# The layer's own screening in the vacuum divergence

Dear colleague,

At fixed cell area and large vacuum height, the energy of a charged defect in a slab cell grows linearly with that height. The simplest derivation assumes that the permittivity is $\varepsilon_0$ everywhere, even inside the layer. Dropping that assumption shifts the line approached at large height but leaves its asymptotic slope unchanged.

## Where the assumption enters

Let a charge $q$ sit in a cell of area $A$ and height $L$, repeated periodically and compensated by a uniform background. I average over the plane, treat the defect charge as a sheet at $z=0$, and write $\sigma=q/A$. Gauss's law, $D'=\rho$, gives for $|z|<L/2$

$$D_1(z)=\sigma\left[\tfrac12\,\mathrm{sgn}(z)-\frac{z}{L}\right].$$

The electrostatic energy is $E=\tfrac{A}{2}\int D\mathcal{E}\,dz$ over one period, where $\mathcal{E}$ is the electric field. The assumption enters here, as $\mathcal{E}=D/\varepsilon_0$:

$$E_0=\frac{A}{2\varepsilon_0}\int_{-L/2}^{L/2}D_1^2\,dz=\frac{q^2L}{24\,\varepsilon_0A}.$$

At fixed $A$ this term diverges as $L\to\infty$. The rest of the energy comes from charge variations with nonzero lateral wavevector $G$. Their potentials decay as $e^{-G|z|}$ in the vacuum, so for a defect charge of finite extent this part tends to a finite limit and cannot cancel the growth.

## Dropping it

Now give the layer a thickness $d$ and a relative permittivity $\varepsilon_r$ along $z$, uniform in the plane and linear in its response. The planar average then still separates from the lateral variations. Let the charge sheet lie inside the layer, a distance $s$ from its midplane, with both faces less than $L/2$ from the sheet. Define $\eta=1-1/\varepsilon_r$.

Gauss's law fixes $D$ up to a constant, so $D=D_1+D_0$. The potential must be periodic, which requires $\int D/\varepsilon\,dz=0$, where $\varepsilon$ is the local relative permittivity. The integral of $D_1$ over the layer has magnitude $|\sigma s|(1-d/L)$, and $\int dz/\varepsilon=L-\eta d$. With $z$ pointing from the sheet towards the midplane and $s\ge 0$,

$$D_0=\sigma\,\frac{\eta s(1-d/L)}{L-\eta d}.$$

Inserting $D$ into the energy gives

$$E=\frac{q^2}{2\varepsilon_0A}\left[\frac{L}{12}-\eta K-\frac{\eta^2s^2(1-d/L)^2}{L-\eta d}\right],$$

$$K=\frac d4-\frac{d^2+4s^2}{4L}+\frac{d^3+12ds^2}{12L^2}.$$

Here $\sigma^2K$ is the integral of $D_1^2$ over the layer. For $d/L\to0$ at fixed $\varepsilon_r$, with $s\le d/2$, the terms containing $s$ are of second order in the layer's dimensions. The first correction is therefore

$$\Delta E_1=-\frac{q^2d}{8\,\varepsilon_0A}\left(1-\frac1{\varepsilon_r}\right).$$

It depends neither on $L$ nor on where in the layer the charge sits. To this order the cell behaves like a vacuum cell of height $L-3\eta d$. The divergence remains, with the same asymptotic slope $q^2/(24\varepsilon_0A)$.

## Your sulfur vacancy

Take the singly negative vacancy, $q=-e$, in a 5 × 5 MoS₂ cell of height 2 nm. I model the single layer with compiled bulk values: $a$ = 3.16 Å and $c$ = 12.294 Å (arXiv:1605.07067), and a static dielectric constant along $c$ of 6.28 (Pike 2018). The static constant means that both electrons and ions respond.

Using these bulk values for one layer is an assumption of the model, as is setting $d=c/2$, the share of one layer in the two-layer 2H cell. I also assume that the charge sheet lies $s$ = 0.16 nm from the midplane, to represent a charge on the sulfur side.

The cell area is $A=\tfrac{\sqrt3}{2}(5a)^2$ = 2.16 nm², and $d$ = 0.615 nm. The model gives:

| Contribution | Energy (eV) |
|---|---:|
| Vacuum permittivity everywhere, $E_0$ | 0.697 |
| First correction, $\Delta E_1$ | −0.541 |
| Complete correction, $E-E_0$ | −0.385 |
| Planar energy with screening, $E$ | 0.313 |

The first correction amounts to 77.5 % of $E_0$. The complete one amounts to 55.2 %, smaller because $d/L$ is 0.307 here and the higher orders count.

For this cell, then, use the complete expression for $E$ when you subtract the planar energy. Subtracting $E_0$ instead would remove 0.385 eV too much within this model. Adding vacuum brings the correction closer to the constant $\Delta E_1$, while the energy itself keeps rising.

The plot below shows the planar energy against the cell height $L$, with the area fixed at 2.16 nm², the layer thickness at 0.615 nm, $\varepsilon_r$ at 6.28 and $s$ at 0.16 nm. The screened energy $E$ lies below $E_0$ throughout and approaches the line $E_0+\Delta E_1$ from above. That line runs parallel to $E_0$, so screening shifts the divergence without changing its asymptotic slope.

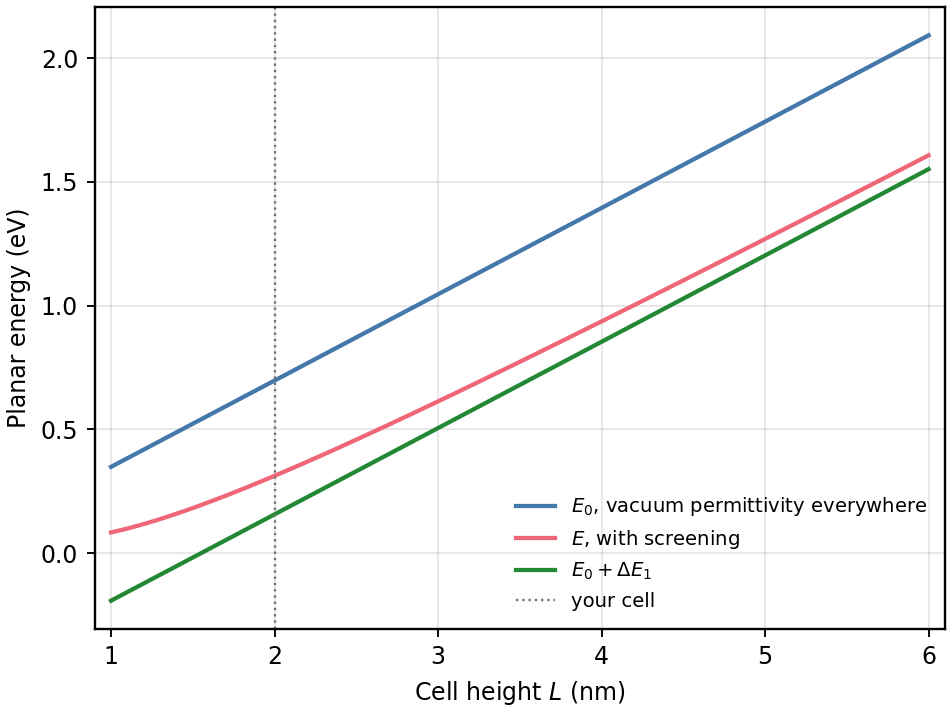

